# Double-coset reduction of symmetry-adapted integrals: how the O–O pairs of CO₂ respond

**Question.** Integrals over symmetry orbitals on the two oxygen atoms of a linear CO₂ model are evaluated in $D_{2h}$. How do the number of representative integrals, their weights and the matrix elements respond to each of these changes?

1. A smaller group is used at fixed geometry.
2. The molecule is bent.
3. The molecule is stretched asymmetrically.
4. The $s$ functions are replaced by $p_z$ functions.
5. The functions are moved off the axis.
6. A third oxygen atom is added.

## Conventions

- Atomic units: lengths in bohr, energies in hartree. All functions are real.
- $\mathcal G$ is a finite point group of order $g$. An element acts as $(Gf)(\mathbf r)=f(G^{-1}\mathbf r)$ and preserves volumes and distances.
- The stabiliser $U$ of a centre $A$ is the subgroup that fixes $A$. The centre has $g/|U|$ distinct images. If $B$ has stabiliser $V$, then $RB$ has stabiliser $RVR^{-1}$.
- The representations $\alpha,\beta,\gamma,\delta$ are one-dimensional, with characters $\chi=\pm1$. This covers all irreducible representations of $D_{2h}$ and its subgroups.
- Two-electron integrals are $(ab|cd)=\iint a(1)b(1)\,r_{12}^{-1}\,c(2)d(2)\,d^3r_1\,d^3r_2$.
- Pairs and quartets of centres are ordered. The counts make no use of index permutations.

Let $a$ be a function on $A$ with $ua=\chi_\alpha(u)\,a$ for every $u\in U$. Its symmetry orbital is

$$a^\alpha=\frac1{|U|}\sum_{G\in\mathcal G}\chi_\alpha(G)\,Ga. \tag{1}$$

The $|U|$ elements that send $A$ to the same image give identical terms. Each image therefore carries one copy of the function, with coefficient $\pm1$. The orbital is left unnormalised. Functions $b,c,d$ on centres $B,C,D$ with stabilisers $V,W,X$ obey the same condition for $\beta,\gamma,\delta$.

## The reduction

### Double cosets

Any pair of images of $A$ and $B$ can be brought by a group element to the form $(A,GB)$. An element that maps $(A,GB)$ onto $(A,G'B)$ is some $u\in U$ with $uGB=G'B$. This is equivalent to $G'=uGv$ with $v\in V$. The classes of symmetry-equivalent pairs thus correspond one to one to the **double cosets** $URV$, which partition $\mathcal G$. Choose one representative $R$ from each.

The equality $uRv=u'Rv'$ is equivalent to $u'^{-1}u=Rv'v^{-1}R^{-1}$. This element lies in

$$M_R=U\cap RVR^{-1},\qquad \lambda_R=|M_R|.$$

For given $(u,v)$, each element of $M_R$ yields one solution $(u',v')$. The $|U||V|$ products $uRv$ therefore cover each element of the double coset $\lambda_R$ times, and for any function $f$ on the group

$$|URV|=\frac{|U||V|}{\lambda_R},\qquad \sum_{G}f(G)=\sum_R\frac1{\lambda_R}\sum_{u\in U}\sum_{v\in V}f(uRv). \tag{2}$$

$M_R$ is the stabiliser of the pair $(A,RB)$. The class of this pair has $w_R=g/\lambda_R$ members; call $w_R$ its **weight**.

### One-electron integrals

Let $\hat h$ commute with every $G$. Insert (1) for bra and ket, and write the ket's group element as $GH$, where $G$ is that of the bra:

$$\langle a^\alpha|\hat h|b^\beta\rangle=\frac1{|U||V|}\sum_G\chi_\alpha(G)\chi_\beta(G)\sum_H\chi_\beta(H)\langle a|\hat h|Hb\rangle.$$

By character orthogonality the sum over $G$ is $g\,\delta_{\alpha\beta}$. Put $H=uRv$ in the second sum. Acting on $b$, $v$ gives $\chi_\beta(v)$; moved onto $a$, $u$ gives $\chi_\alpha(u)$. For $\alpha=\beta$ both signs cancel against those in $\chi_\beta(H)$, so the summand is constant on each double coset. By (2),

$$\langle a^\alpha|\hat h|b^\beta\rangle=\delta_{\alpha\beta}\sum_R\frac{g}{\lambda_R}\,\chi_\beta(R)\,\langle a|\hat h|Rb\rangle. \tag{3}$$

### Two-electron integrals

**First application.** The same substitution turns a product of orbitals into

$$a^\alpha b^\beta=\frac1{|U||V|}\sum_G\chi_\alpha(G)\chi_\beta(G)\,G\Big[a\sum_H\chi_\beta(H)\,Hb\Big].$$

Use (2) with $H=uRv$. The sum over $v$ gives $|V|$. Since $a\cdot uRb=\chi_\alpha(u)\,u(a\cdot Rb)$, the element $u$ can be absorbed into $G$, and its sum gives $|U|$:

$$a^\alpha b^\beta=\sum_R\chi_\beta(R)\Big[\frac1{\lambda_R}\sum_G\chi_\alpha(G)\chi_\beta(G)\,G(a\cdot Rb)\Big].$$

For $m\in M_R$ one has $m(a\cdot Rb)=\chi_\alpha(m)\chi_\beta(m)\,a\cdot Rb$. The bracket is therefore a symmetry orbital of type (1), built from the density $a\cdot Rb$ with stabiliser $M_R$ and character $\chi_\alpha\chi_\beta$.

**Second application.** The product $c^\gamma d^\delta$ reduces in the same way, with representatives $S$ of the double cosets $WSX$ and pair stabilisers $M'_S=W\cap SXS^{-1}$.

**Third application.** The Coulomb operator between two densities commutes with every $G$, so (3) applies to the two brackets. Let $T$ run over representatives of the double cosets $M_RTM'_S$, and let $\lambda_T=|M_R\cap TM'_ST^{-1}|$. Then

$$(a^\alpha b^\beta|c^\gamma d^\delta)=\sum_{R,S,T}\frac{g}{\lambda_T}\,\chi_\beta(R)\,\chi_\delta(S)\,\chi_\gamma(T)\chi_\delta(T)\,(a\;Rb\,|\,Tc\;TSd) \tag{4}$$

if $\chi_\alpha\chi_\beta=\chi_\gamma\chi_\delta$. Otherwise the integral vanishes.

**Abelian group, equal stabilisers.** If all four stabilisers equal $U$, every intersection is $U$ and every double coset has $|U|$ elements. With $n=g/|U|$ there are

$$n\ \text{pair representatives and}\ n^3\ \text{quartet representatives, each of weight}\ w=n. \tag{5}$$

## Reference case

Carbon is at the origin. The oxygen atoms are at $A=(0,0,\ell)$ and $A'=(0,0,-\ell)$, a distance $L=2\ell$ apart. Each carries a normalised Gaussian, $a=(2\zeta/\pi)^{3/4}e^{-\zeta|\mathbf r-A|^2}$ on $A$ and its copy $a'$ on $A'$. The assumed model parameters are $\ell$ = 2.2 bohr and $\zeta$ = 0.25 bohr⁻². All values below belong to this model.

By the Gaussian product theorem, two such functions at $P_1$ and $P_2$ multiply to $s_{12}$ times a unit-charge Gaussian of exponent $2\zeta$ at their midpoint. With $q$ the distance between two such midpoints,

$$s_{12}=e^{-\zeta|P_1-P_2|^2/2},\qquad (P_1P_2|P_3P_4)=s_{12}\,s_{34}\,J(q),$$

$$J(q)=\frac{\operatorname{erf}(\sqrt\zeta\,q)}{q}=2\sqrt{\frac\zeta\pi}\int_0^1e^{-\zeta q^2y^2}\,dy. \tag{6}$$

The integral form shows that $J$ is positive and decreases with $q$. Write $s=e^{-\zeta L^2/2}$ for the O–O overlap; here $s$ = 0.0889.

In $D_{2h}$, $g=8$ and $U=\{E,C_2(z),\sigma_{xz},\sigma_{yz}\}$, so $\lambda=4$. There are two double cosets of four elements, represented by $E$ and the inversion $i$. They stand for the pairs $(A,A)$ and $(A,A')$, each of weight 2.

The symmetry orbitals are $\phi_\pm=a\pm a'$, with $\chi(i)=\pm1$. Three quantities are followed: the norm $N_\pm=\langle\phi_\pm|\phi_\pm\rangle$, the Coulomb integral $I=(\phi_+\phi_+|\phi_+\phi_+)$ and the exchange integral $K=(\phi_+\phi_-|\phi_+\phi_-)$.

Equation (4) has eight terms in place of 16. In $I$ all signs are positive. In $K$ the sign is $\chi(R)\chi(S)\chi(T)$, with $\chi(i)=-1$.

| $RST$ | Quartet | Integral | Sign in $K$ |
|---|---|---|---|
| $EEE$ | $AA,AA$ | $J(0)$ | $+$ |
| $EEi$ | $AA,A'A'$ | $J(L)$ | $-$ |
| $iEE$; $EiE$ | $AA',AA$; $AA,AA'$ | $sJ(L/2)$ | $-$ |
| $iEi$; $Eii$ | $AA',A'A'$; $AA,A'A$ | $sJ(L/2)$ | $+$ |
| $iiE$ | $AA',AA'$ | $s^2J(0)$ | $+$ |
| $iii$ | $AA',A'A$ | $s^2J(0)$ | $-$ |

With the weight 2, equations (3) and (4) give

$$N_\pm=2(1\pm s),\qquad K=2\,[J(0)-J(L)],$$

$$I=2\,[J(0)+J(L)+4sJ(L/2)+2s^2J(0)]. \tag{7}$$

The reference values are $N_+$ = 2.18, $N_-$ = 1.82, $I$ = 1.88 hartree and $K$ = 0.675 hartree.

## Change 1: a smaller group at fixed geometry

**Prediction.** The weight $g/|U|$ is the number of images of $A$. It is 2 if the group contains an operation that exchanges the oxygen atoms, and 1 otherwise. A subgroup that keeps an exchange should keep the counts, whatever its order. A subgroup without an exchange should double them. The matrix elements cannot change, since (3) and (4) regroup the same terms.

**Calculation.** Take $C_i=\{E,i\}$, the group $C_{2v}(x)=\{E,C_2(x),\sigma_{xy},\sigma_{xz}\}$, and $C_{2v}(z)$, which is the stabiliser $U$ of the reference case.

| Group | $g$ | $\lambda$ | Weight | Pair representatives | Quartet representatives |
|---|---|---|---|---|---|
| $D_{2h}$ | 8 | 4 | 2 | 2 | 8 |
| $C_{2v}(x)$ | 4 | 2 | 2 | 2 | 8 |
| $C_i$ | 2 | 1 | 2 | 2 | 8 |
| $C_{2v}(z)$ | 4 | 4 | 1 | 4 | 16 |

In $C_{2v}(z)$ the two atoms are not images of each other. Every choice of centres is then a separate case with a single double coset. The group $C_i$, of order 2, gives the whole reduction of $D_{2h}$ for these integrals, while $C_{2v}(z)$, of order 4, gives none.

## Change 2: bending

Tilt both bonds by an angle $t$ towards $+x$, so that the atoms sit at $(\ell\sin t,0,\pm\ell\cos t)$.

**Prediction.** The group becomes $C_{2v}(x)$. Both $g$ and $\lambda$ are halved, so weights and counts stay. The atoms approach each other, which raises $s$ and $J(L)$. By (7), $N_+$ rises, $N_-$ falls by the same amount, and $K$ falls. The O–O distance is even in $t$, so the effects start at order $t^2$.

**Calculation.** The representatives are $E$ and $\sigma_{xy}$, and (7) holds with $L$ replaced by $2\ell\cos t$. To second order the distance changes by $-\ell t^2$. With $ds/dL=-\zeta Ls$,

$$\Delta N_\pm\simeq\pm4\zeta\ell^2s\,t^2,\qquad \Delta K\simeq2\ell\,J'(L)\,t^2,$$

where $s$ and $L$ have their reference values, $t$ is in radians, and $J'(L)=[J(0)e^{-\zeta L^2}-J(L)]/L<0$. For $t$ = 10°:

| Quantity | Order $t^2$ | From (7) |
|---|---|---|
| $\Delta N_+=-\Delta N_-$ | 0.0131 | 0.0135 |
| $\Delta K$ (hartree) | −0.00677 | −0.00685 |

## Change 3: asymmetric stretch

Shift both oxygen atoms by $\eta$ along $+z$, with $0<\eta<\ell$. The bond lengths become $\ell+\eta$ for $A$ and $\ell-\eta$ for $A'$. Follow the attraction to the carbon nucleus, $\hat h=-Z/|\mathbf r|$ with $Z$ = 6, through the element $h_{+-}=\langle\phi_+|\hat h|\phi_-\rangle$.

**Prediction.** The group becomes $C_{2v}(z)$. Now $g$ is halved while $\lambda$ stays at 4, so the weights halve and the counts double for any nonzero $\eta$. The distance $L$ is unchanged, and so are $N_\pm$, $I$ and $K$.

In the reference case $h_{+-}=0$ by the factor $\delta_{\alpha\beta}$ in (3). In $C_{2v}(z)$ both orbitals are totally symmetric, and this factor no longer separates them. The four pairs enter with weight 1, and the two cross terms cancel:

$$h_{+-}=\langle a|\hat h|a\rangle-\langle a'|\hat h|a'\rangle.$$

Let $\Phi(q)$ be the potential of the unit charge $a^2$ at distance $q$ from its centre. By Gauss's law $0<-\Phi'(q)<1/q^2$. The more distant atom $A$ is thus attracted less, and integration from $\ell-\eta$ to $\ell+\eta$ gives sign and bound:

$$0<h_{+-}<\frac{2Z\eta}{\ell^2-\eta^2}.$$

**Calculation.** For a Gaussian charge of exponent $2\zeta$, $\Phi(q)=\operatorname{erf}(\sqrt{2\zeta}\,q)/q$. Hence

$$h_{+-}=Z\,[\Phi(\ell-\eta)-\Phi(\ell+\eta)]\simeq-2Z\,\Phi'(\ell)\,\eta.$$

For $\eta$ = 0.05 bohr the full expression gives 0.10117 hartree and the linear term 0.10117 hartree. The bound is 0.124 hartree. Bending and asymmetric stretching both halve the group, but the stretch alone removes the exchange of the atoms and with it the reduction.

## Change 4: $p_z$ in place of $s$

Replace $a$ by the normalised function $p=2\sqrt\zeta\,(z-\ell)\,a$. Let $p'$ be its translated copy on $A'$.

**Prediction.** The double cosets depend on the centres, which have not moved. The function $p$ is invariant under $U$, so the same two representations occur, with the same weights. Inversion now gives $ip=-p'$, and the totally symmetric orbital is $p-p'$. Its two parts turn lobes of equal sign towards each other. At large separation these lobes dominate the overlap, and they reach further than the $s$ functions, so $N_+$ should rise. As $L\to0$ the orbital $p-p'$ vanishes, so $N_+$ should fall. The response must change sign at some separation.

**Calculation.** The function $p$ is $\zeta^{-1/2}$ times the derivative of $a$ with respect to the $z$ coordinate of its centre. Differentiating the overlap once for each centre gives $\langle p|p'\rangle=-\zeta^{-1}d^2s/dL^2=(1-\zeta L^2)\,s$. Equation (3) then yields

$$N_+^{(p)}=2\,[1+(\zeta L^2-1)\,s],\qquad N_+^{(p)}-N_+=2s\,(\zeta L^2-2).$$

The sign changes at $\zeta L^2=2$. The model has $\zeta L^2$ = 4.84, so the norm rises, by 0.505 to 2.68.

The curves of $N_+$ and $N_+^{(p)}$ cross at $L$ = 2.83 bohr when both are plotted against the O–O distance at fixed $\zeta$ = 0.25 bohr⁻². At shorter distances the $p_z$ norm is the smaller one and vanishes as $L\to0$, where the $s$ norm reaches 4. At longer distances, including the reference value of 4.4 bohr, it is the larger one and approaches the no-overlap value 2 more slowly.

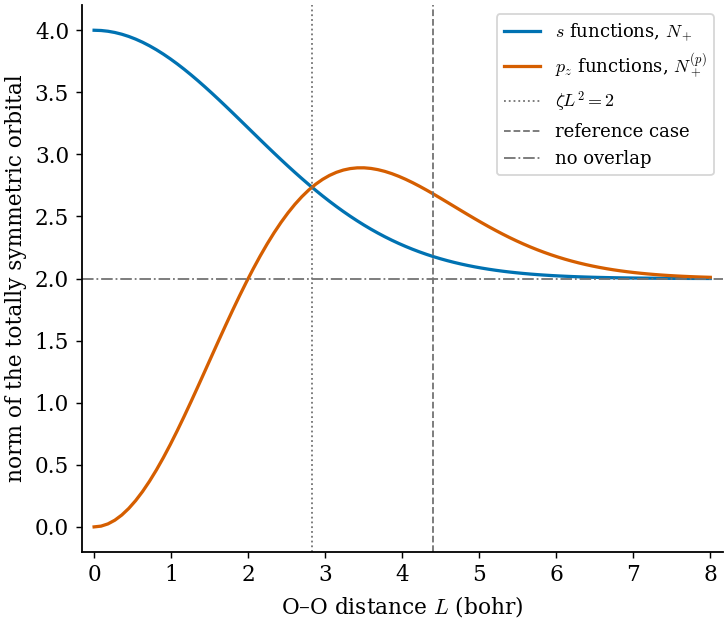

## Change 5: functions moved off the axis

Keep the nuclei and the group $D_{2h}$, but centre the $s$ function at $(\xi,0,\ell)$. Its images are the four points $(\pm\xi,0,\pm\ell)$. Write $N_\xi$ and $I_\xi$ for the norm and Coulomb integral of the totally symmetric orbital.

**Prediction.** The stabiliser shrinks to $\{E,\sigma_{xz}\}$. By (5), the weight and the number of pair representatives double, and the number of quartet representatives grows by a factor 8.

As $\xi\to0$ the images merge in twos and the orbital tends to $2\phi_+$. Thus $N_\xi\to2^2N_+$ and $I_\xi\to2^4I$. These jumps come from the normalisation in (1), and they cancel in $I_\xi/N_\xi^2$, the self-repulsion of the normalised density $\rho$.

The sign of the remaining change follows from the Fourier form

$$\frac{I_\xi}{N_\xi^2}=\frac1{2\pi^2}\int\frac{|\hat\rho(\mathbf k)|^2}{k^2}\,d^3k,\qquad \hat\rho(\mathbf k)=\int\rho\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r.$$

Along $x$ the density splits into three Gaussians at $-\xi$, $0$ and $\xi$, in the proportions $1:2s_x:1$, where $s_x=e^{-2\zeta\xi^2}$. This multiplies $\hat\rho$ by $(\cos k_x\xi+s_x)/(1+s_x)$. The modulus of this factor is at most 1 and departs from 1 at order $\xi^2$. The self-repulsion therefore falls, at second order in $\xi$.

**Calculation.** The representatives are $E$, $\sigma_{yz}$, $\sigma_{xy}$ and $C_2(y)$. Their overlaps are $1$, $s_x$, $s$ and $s_xs$, and each has weight 4. By (3),

$$N_\xi=4(1+s)(1+s_x),\qquad N_\xi/N_+=2(1+s_x).$$

Equation (4) has 64 terms in place of 256, each given by (6). For $\xi$ = 0.5 bohr, $N_\xi/N_+$ = 3.76 and $I_\xi/I$ = 13.9. The self-repulsion falls from 0.3973 to 0.3907 hartree, a loss of 1.67%.

## Change 6: a third oxygen atom

Place three oxygen centres $A,A',A''$ at the corners of an equilateral triangle, each at distance $\ell$ from the carbon. The side is $L_3=\sqrt3\,\ell$ and the overlap is $s_3=e^{-\zeta L_3^2/2}$. Use the group $C_{3v}$, with $g=6$ and $U=\{E,\sigma\}$, where $\sigma$ is the mirror through $A$. The orbital $a+a'+a''$ is totally symmetric, so (3) and (4) apply. The group is not abelian, so (5) does not.

**Prediction.** The mirror through $A$ does not fix $A'$, so $\lambda_R$ now depends on $R$. There should still be two classes of pairs, but with unequal weights: three pairs on one centre and six on two.

Of the 81 quartets, three lie on a single centre and form one class. Every other quartet contains two different centres, has the stabiliser $\{E\}$ and lies in a class of six. This predicts $1+(3^4-3)/6$ = 14 representatives.

Norm and Coulomb integral should both rise. The terms on two of the atoms reproduce (7) at the shorter distance $L_3$, where $s$ and $J$ are larger, and all further terms are positive.

**Calculation.** For $R=E$, $\lambda_R=2$: the double coset has 2 elements and weight 3. For $R=C_3$, $\lambda_R=1$: it has 4 elements and weight 6. The sizes add up to $g$. Equation (3) gives

$$N_3=3+6s_3.$$

In (4) the double cosets for $T$ depend on $R$ and $S$:

| $R,S$ | $M_R$, $M'_S$ | Number of $T$ | Weights | Contribution to $I_3$ |
|---|---|---|---|---|
| $E,E$ | $U$, $U$ | 2 | 3 and 6 | $3J(0)+6J(L_3)$ |
| $E,C_3$ | $U$, $\{E\}$ | 3 | 6 | $6s_3[2J(L_3/2)+J(3\ell/2)]$ |
| $C_3,E$ | $\{E\}$, $U$ | 3 | 6 | $6s_3[2J(L_3/2)+J(3\ell/2)]$ |
| $C_3,C_3$ | $\{E\}$, $\{E\}$ | 6 | 6 | $6s_3^2[2J(0)+4J(L_3/2)]$ |

Here $3\ell/2$ is the distance from a corner to the midpoint of the opposite side. The distance from a corner to an adjacent midpoint, and that between two midpoints, is $L_3/2$.

The table has 14 representatives, as predicted. With $s_3$ = 0.163, the norm rises from 2.18 to $N_3$ = 3.98, and the Coulomb integral from 1.88 to $I_3$ = 5.98 hartree.

The ratio of quartets to representatives is the mean of the weights $g/\lambda_T$, so it cannot exceed $g$. It is 5.79 for the triangle in a group of order 6, against 2 for linear CO₂ in a group of order 8, where four operations fix every oxygen quartet.